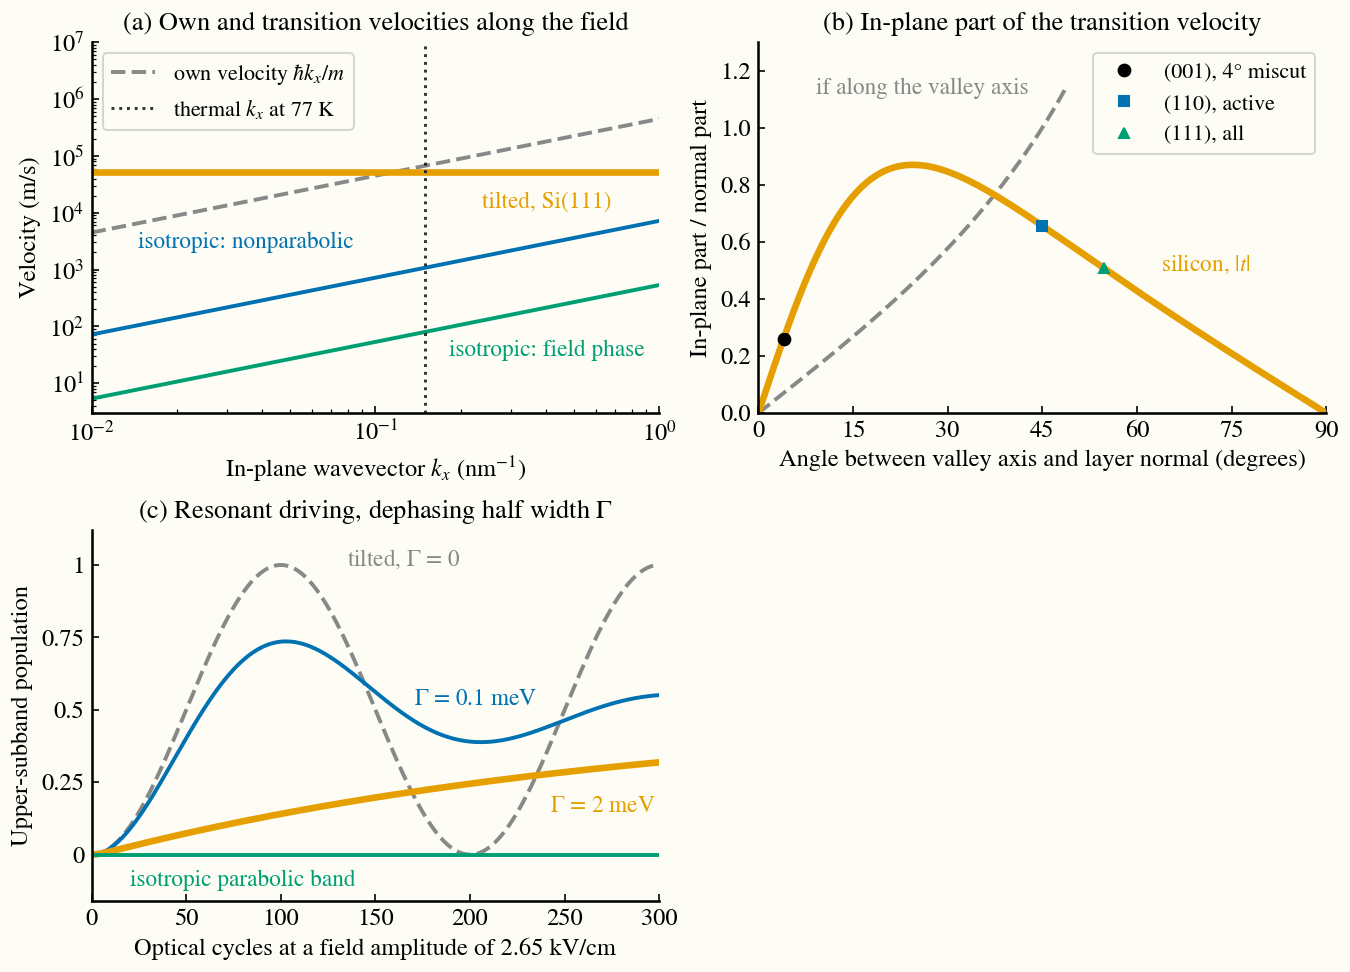

A figure like this ranks effects that compete for the same job. The job here is to lift an electron from one subband to the next with light that falls straight onto a thin layer. Subbands are the discrete levels of motion along the layer normal, while the light's electric field lies in the plane. In silicon the electrons sit in valleys, energy minima where the mass is large along one axis and small across it. The curves come from a model of electrons held at a Si(111) surface by a constant field, with 43 meV between the two lowest subbands.

**Step 1: Turn heights into ratios**

Start with panel (a). The three solid lines show the transition velocity: the quantum-mechanical matrix element that connects the two subbands to an in-plane field. The orange line belongs to a valley whose axis is tilted from the layer normal, with the light polarized along the tilt. The blue and teal lines are small corrections in an isotropic band. Blue arises because the energy is not exactly quadratic in wavevector, teal because the phase of the light varies slightly across the layer.

Both axes are logarithmic, so a vertical distance is a ratio. Choose a realistic place to measure it: the dotted line, a typical wavevector at 77 K. Read orange and blue there and divide. The ratio is about 50. Absorption goes as the square of the transition velocity, so for equal linewidths the blue effect absorbs about 1/2500 as strongly, or 0.04%. Teal lies roughly another decade lower, which costs a further factor of more than a hundred in absorption.

**Step 2: Use the slopes to find the range**

Does this ranking hold elsewhere? Orange is flat, so the tilt works even for an electron at rest in the plane. Blue and teal rise by one decade per decade: they are proportional to $k_x$ and vanish with it.

Heating helps them little. The thermal wavevector grows as $\sqrt{T}$, so going from 77 K to 300 K moves the dotted line right by only a factor of 2.

Now extend the blue line beyond the frame. At the right edge it is still about a factor of 7 below orange, so the two would meet near $k_x = 7\ \text{nm}^{-1}$. With the mass used here, 0.26 electron masses, that means a kinetic energy $\hbar^2k_x^2/2m$ of about 7 eV, far outside the range of a small correction. Within the model's useful range, the tilt wins everywhere.

The dashed grey line crosses orange, but no mechanism takes over there. It shows the electron's own velocity in the plane, which doesn't connect subbands. It serves as a ruler: blue runs parallel to it, at a fixed 1.6% of its height.

**Step 3: Ask how carefully the large effect must be tuned**

Panel (b) has linear axes, so heights can be read directly. The orange curve gives the in-plane part of the transition velocity divided by its normal part. It tells you how hard an in-plane field drives the transition compared with an equally strong field along the normal, in the same layer. It is zero at both ends, where the valley axis is perpendicular or parallel to the layer.

Find the stretch where the curve stays above 0.5. It covers more than 45 degrees of tilt, and throughout it the in-plane field works at least half as hard as the normal one would. A precise angle is therefore unnecessary.

The steep part is at the left. Square the height of the black point: with a miscut of only 4°, light polarized along the tilt already has about 7% of the absorption strength of a normal field. (The surface is treated as smooth, without atomic steps.) The rise is so fast because the electron is almost five times lighter across the valley axis than along it. A small tilt brings in a little of a very easy direction of motion.

To rank different surfaces by absorption, you need more than this curve. The normal part, by which each height is divided, also changes with angle, because the mass for motion along the normal does. The peak near 24° marks the best ratio, not necessarily the strongest absorption.

**Step 4: Compare the coupling with the damping**

The colours change meaning in panel (c), so read its labels afresh. The dashed grey curve has no damping. Find where it first returns to zero and divide 43 meV by that number of optical cycles. You get the coupling energy, about 0.22 meV.

This is the yardstick for $\Gamma$, the line's half width due to loss of phase memory:

- **0.1 meV** is below the yardstick, and the blue curve still swings.
- **2 meV** is about nine times the yardstick, and the orange curve only creeps upwards.

In this model the swings disappear once $\Gamma$ exceeds twice the coupling energy. For $\Gamma = 2$ meV the coupling must therefore pass 1 meV. Since it is proportional to the light field, that takes more than $2.65 \times 1/0.215 \approx 12$ kV/cm.

The teal line is a different case. In an isotropic band with exactly quadratic energy, a uniform in-plane field causes no transfer at any strength. Panel (a) has no line for this case because a logarithmic axis has no zero.

**Step 5: Put the winner on an absolute scale**

Winning by a factor of 2500 doesn't make an effect strong. For $2\times10^{11}$ electrons per cm², spread equally over the valleys, and a chosen half width of 2 meV, the calculated peak absorption is about 0.04% per pass inside silicon. The tilt dominates its rivals, yet nearly all the light goes through.